Equality of group velocity and energy velocity for elastic waves in crystals

STATEMENT

In an unbounded, homogeneous, lossless and non-dispersive crystal, let a plane elastic wave have the wave vector k = kn, the angular frequency ω, the phase velocity v = ω/k and the real unit polarisation vector U. The time-averaged energy flux divided by the time-averaged energy density is the vector V with components

V_j = C_ijkl U_i U_k n_l /(ρv). (1)

If v² is a simple root of the Christoffel equation at n, this vector is also the group velocity:

V_j = ∂ω/∂k_j. (2)

Three geometric properties follow, with the slowness vector s = n/v = k/ω:

(a) V·n = v, and hence V·s = 1.
(b) V is normal to the slowness surface at the point s.
(c) The wave surface, traced by V as n varies, is the polar reciprocal of the slowness surface with respect to the unit sphere, at points where both surfaces are regular.

PREMISES AND CONVENTIONS

Repeated indices are summed from 1 to 3. The symbol ∂_j means ∂/∂x_j, and a dot over a symbol means ∂/∂t. The displacement is u(r,t), and its gradients are small enough for linear elasticity. Body forces and piezoelectric coupling are absent.

The mass density ρ and the stiffness tensor C_ijkl are real and independent of position, frequency and wave vector. The stress is

σ_ij = C_ijkl ∂_l u_k. (3)

The stiffness has the symmetries C_ijkl = C_jikl = C_ijlk = C_klij. The first two express the symmetry of stress and strain, and the last expresses the existence of a strain energy. This energy is positive for every non-zero strain: C_ijkl e_ij e_kl > 0 for every symmetric e ≠ 0.

The energy density W and the energy flux P (the elastic Poynting vector) are

W = ½ρ u̇_i u̇_i + ½C_ijkl (∂_j u_i)(∂_l u_k), (4)
P_j = −σ_ij u̇_i. (5)

The slowness surface is the set of all s = n/v(n). It has three sheets, one for each root v of the Christoffel equation. The wave surface is the set of all V drawn from the origin, that is, of the points reached in unit time by energy moving at V. Lengths in slowness space and in velocity space have reciprocal units, so the product s·V is a pure number.

PROOF

Step 1. The Christoffel equation

The equation of motion is ρü_i = ∂_j σ_ij. With (3) and constant C it becomes

ρü_i = C_ijkl ∂_j ∂_l u_k. (6)

Insert the plane wave

u_i = A U_i cos φ, φ = k·r − ωt, (7)

with real amplitude A ≠ 0. Two time derivatives give the factor −ω², and ∂_j ∂_l gives −k² n_j n_l. After division by −k²A cos φ the result is

Γ_ik U_k = ρv² U_i, Γ_ik = C_ijkl n_j n_l. (8)

The matrix Γ is symmetric. Indeed Γ_ki = C_kjil n_j n_l = C_ilkj n_j n_l by the last stiffness symmetry, and exchanging the names j and l gives Γ_ik.

It is also positive definite. For a real vector a ≠ 0, let e_ij = ½(a_i n_j + a_j n_i). The symmetries of C in its first and second index pairs give

a_i Γ_ik a_k = C_ijkl e_ij e_kl.

If e were zero, then a_i n_j = −a_j n_i. Multiplying by a_i n_j and summing would give a·a = −(a·n)², which forces a = 0. Thus e ≠ 0 and the quadratic form is positive.

A real symmetric positive definite matrix has three positive eigenvalues and real orthogonal eigenvectors. Hence v can be taken positive and U real with U·U = 1. Multiplying (8) by U_i gives

U_i Γ_ik U_k = ρv². (9)

Step 2. Why P is the energy flux

The rate of change of the kinetic term in (4) is ρu̇_i ü_i = u̇_i ∂_j σ_ij. Differentiating the strain term gives two products, which are equal because C_ijkl = C_klij, so its rate of change is σ_ij ∂_j u̇_i. The sum is

Ẇ = u̇_i ∂_j σ_ij + σ_ij ∂_j u̇_i = ∂_j(σ_ij u̇_i) = −∂_j P_j. (10)

This is a local conservation law with flux P and without a loss term.

Step 3. The energy velocity

From (7),

u̇_i = ωA U_i sin φ, ∂_l u_k = −kA n_l U_k sin φ.

Equation (3) then gives σ_ij = −kA C_ijkl U_k n_l sin φ, and (5) gives

P_j = ωkA² C_ijkl U_i U_k n_l sin²φ. (11)

The kinetic energy density is ½ρω²A² sin²φ. By (9), the strain energy density is

½k²A² C_ijkl U_i n_j U_k n_l sin²φ = ½k²A² ρv² sin²φ = ½ρω²A² sin²φ.

The two parts are equal, and

W = ρω²A² sin²φ. (12)

The average of sin²φ over one period is ½. Writing averages in angle brackets,

⟨P_j⟩ = ½ωkA² C_ijkl U_i U_k n_l, ⟨W⟩ = ½ρω²A².

Their quotient is

⟨P_j⟩/⟨W⟩ = k C_ijkl U_i U_k n_l /(ρω) = C_ijkl U_i U_k n_l /(ρv), (13)

because ω = vk. This proves (1).

Step 4. The group velocity

Define the matrix M_ik(k) = C_ijkl k_j k_l = k²Γ_ik. Equation (8) reads M_ik U_k = ρω² U_i. Since v² is a simple root at n, ρω² is a simple eigenvalue of M. By the implicit function theorem, applied to the characteristic equation, ω is a differentiable function of k near the chosen wave vector. The corresponding unit eigenvector, with its sign held fixed, is differentiable too. Therefore

ρω² = U_i M_ik U_k

may be differentiated with respect to k_m:

2ρω ∂ω/∂k_m = U_i (∂M_ik/∂k_m) U_k + 2(∂U_i/∂k_m) M_ik U_k. (14)

In the last term M_ik U_k = ρω² U_i, so the term equals

2ρω² U_i ∂U_i/∂k_m = ρω² ∂(U·U)/∂k_m = 0.

The change of polarisation with direction thus drops out. Because C does not depend on k,

∂M_ik/∂k_m = C_imkl k_l + C_ijkm k_j. (15)

After multiplication by U_i U_k the two terms agree. The second is C_ijkm U_i U_k k_j = C_kmij U_i U_k k_j. Exchanging the names i and k and renaming j as l turns it into C_imkl U_i U_k k_l, which is the first. Equation (14) becomes

2ρω ∂ω/∂k_m = 2C_imkl U_i U_k k_l. (16)

Division by 2ρω, with k_l = kn_l and ω = vk, gives

∂ω/∂k_m = C_imkl U_i U_k n_l /(ρv) = V_m. (17)

This proves (2): the group velocity and the energy velocity are the same vector.

Step 5. The projection on the wave normal

Multiply (1) by n_j and use (9):

V·n = U_i Γ_ik U_k /(ρv) = v. (18)

Division by v gives V·s = 1, which proves (a). If ψ is the angle between V and n, then |V| cos ψ = v. Hence |V| ≥ v, with equality when V is parallel to n.

Step 6. The normal to the slowness surface

The matrix M is quadratic in k, so ω(αk) = αω(k) for every α > 0. Taking α = 1/ω(k) gives ω(s) = 1. A sheet of the slowness surface is therefore the level surface ω = 1 in the space of wave vectors, with s in place of k.

The gradient of a function is normal to its level surface where the gradient is not zero. Differentiating ω(αk) = αω(k) with respect to k_j shows that the gradient has the same value at αk as at k. Its value at s is therefore V. By (18), V is not zero. Hence V is normal to the sheet at s, and V·s = 1 > 0 fixes its sense as outward. This proves (b).

Step 7. Polar reciprocity

The polar plane of a point s with respect to the unit sphere is the set of points x with x·s = 1. It must be shown that this plane touches the wave surface at V.

Let s(τ) be a smooth curve on a regular part of the slowness sheet, and let V(τ) be the corresponding curve on the wave surface. Differentiating s·V = 1 gives

(ds/dτ)·V + s·(dV/dτ) = 0. (19)

The first term vanishes because ds/dτ is tangent to the slowness sheet and V is normal to it. What remains is

s·(dV/dτ) = 0. (20)

Where the map from s to V has rank two, the vectors dV/dτ of all such curves span the tangent plane of the wave surface. By (20), s is normal to that plane. The plane contains V, and V·s = 1, so its equation is x·s = 1. This is the polar plane of s.

Conversely, the tangent plane of the slowness sheet at s has normal V and contains s. Its equation is x·V = 1, the polar plane of V. Each surface is thus touched by the polar planes of the points of the other, which proves (c).

The distances from the origin to these tangent planes are 1/|s| = v for the wave surface and 1/|V| for the slowness surface.

NUMERICAL ILLUSTRATION: A TRIGONAL OXIDE AT AN OBLIQUE DIRECTION

Consider a model trigonal oxide substrate of crystal class 3̄m. The axis x₃ is its threefold axis and x₁ is a twofold axis. The wave travels in the bulk, treated as unbounded. In Voigt notation (11→1, 22→2, 33→3, 23→4, 13→5, 12→6) the assumed parameters of the model are

C₁₁ = 150 GPa, C₁₂ = 60 GPa, C₁₃ = 50 GPa,
C₁₄ = 20 GPa, C₃₃ = 90 GPa, C₄₄ = 35 GPa,
ρ = 2700 kg/m³.

Symmetry gives C₂₂ = C₁₁, C₂₃ = C₁₃, C₂₄ = −C₁₄, C₅₅ = C₄₄, C₅₆ = C₁₄ and C₆₆ = ½(C₁₁ − C₁₂). Apart from transposed entries, all others are zero. The smallest eigenvalue of the resulting 6 × 6 matrix is 19.4 GPa. It is positive, so the strain energy is positive as required.

Let n = (0, sin θ, cos θ) with θ = 30°, and write S = sin θ and K = cos θ. The non-zero elements of Γ are

Γ₁₁ = C₆₆S² + C₄₄K² + 2C₁₄SK,
Γ₂₂ = C₁₁S² + C₄₄K² − 2C₁₄SK,
Γ₃₃ = C₄₄S² + C₃₃K²,
Γ₂₃ = Γ₃₂ = (C₁₃ + C₄₄)SK − C₁₄S².

Their values are Γ₁₁ = 54.8 GPa, Γ₂₂ = 46.4 GPa, Γ₃₃ = 76.2 GPa and Γ₂₃ = 31.8 GPa. One wave is polarised along x₁ with ρv² = Γ₁₁. The other two are polarised in the x₂x₃ plane. The slower of these has

ρv² = ½(Γ₂₂ + Γ₃₃) − √[¼(Γ₂₂ − Γ₃₃)² + Γ₂₃²] = 26.2 GPa. (21)

The other two eigenvalues are 54.8 GPa and 96.5 GPa, so the root is simple. The phase velocity is v = 3120 m/s. The first in-plane row of (8) gives U proportional to (0, Γ₂₃, ρv² − Γ₂₂), and normalisation gives

U₂ = 0.844, U₃ = −0.536.

Equation (1), written out, is

ρvV₂ = U₂²(C₁₁S − C₁₄K) + U₃²C₄₄S + U₂U₃[(C₁₃ + C₄₄)K − 2C₁₄S],
ρvV₃ = U₂²(C₄₄K − C₁₄S) + U₃²C₃₃K + U₂U₃(C₁₃ + C₄₄)S,

and V₁ = 0, because the stiffnesses that would enter it vanish. The results are

V₂ = 2600 m/s, V₃ = 2100 m/s, |V| = 3340 m/s.

The energy travels at 51.1° from the threefold axis, while the wave normal lies at 30°. The angle between them is ψ = 21.1°.

The group velocity can be found separately from (21) without using U. In the x₂x₃ plane ω = kv(θ), whose gradient in polar coordinates is

V = v n + (dv/dθ) m, m = (0, cos θ, −sin θ).

Differentiating (21) gives dv/dθ = 1200 m/s, with θ in radians. This yields V₂ = 2600 m/s and V₃ = 2100 m/s, in agreement with the energy velocity.

The curve of |V| touches that of v from above at two angles, the minimum and the maximum of v, where dv/dθ = 0 and the energy travels along the wave normal. Both speeds are plotted for the slower wave polarised in the x₂x₃ plane as θ varies, with the stiffnesses and the density held at the values above. At the marked angle θ = 30° the two curves are clearly apart.

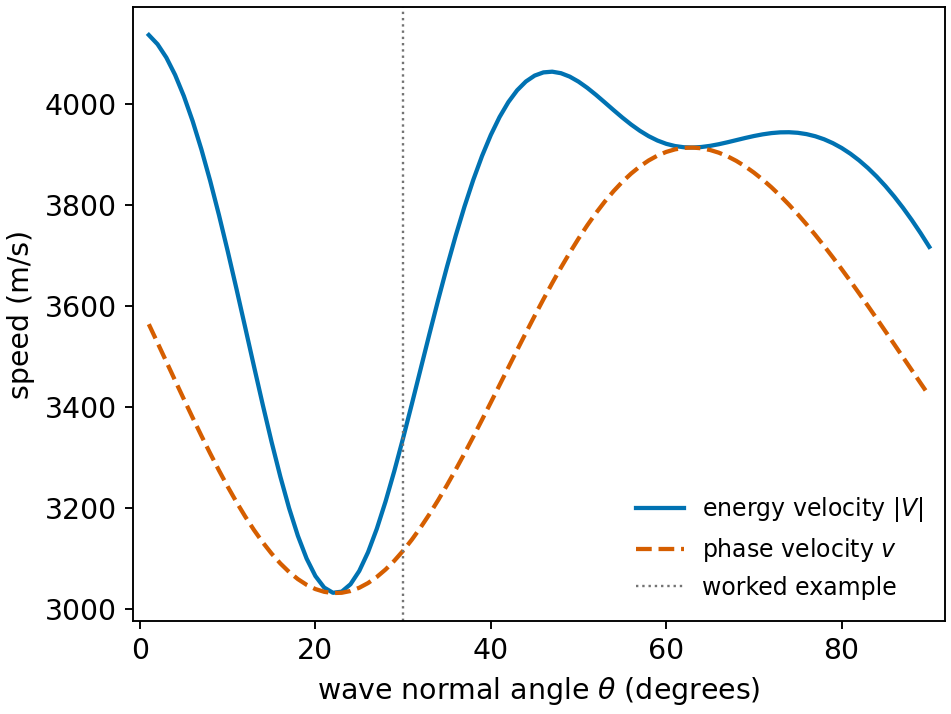

The slowness components are s₂ = 0.160 s/km and s₃ = 0.278 s/km. They satisfy s₂V₂ + s₃V₃ = 1. The tangent plane of the wave surface at V therefore has n as its normal and lies at the distance v = 3120 m/s from the origin of velocity space.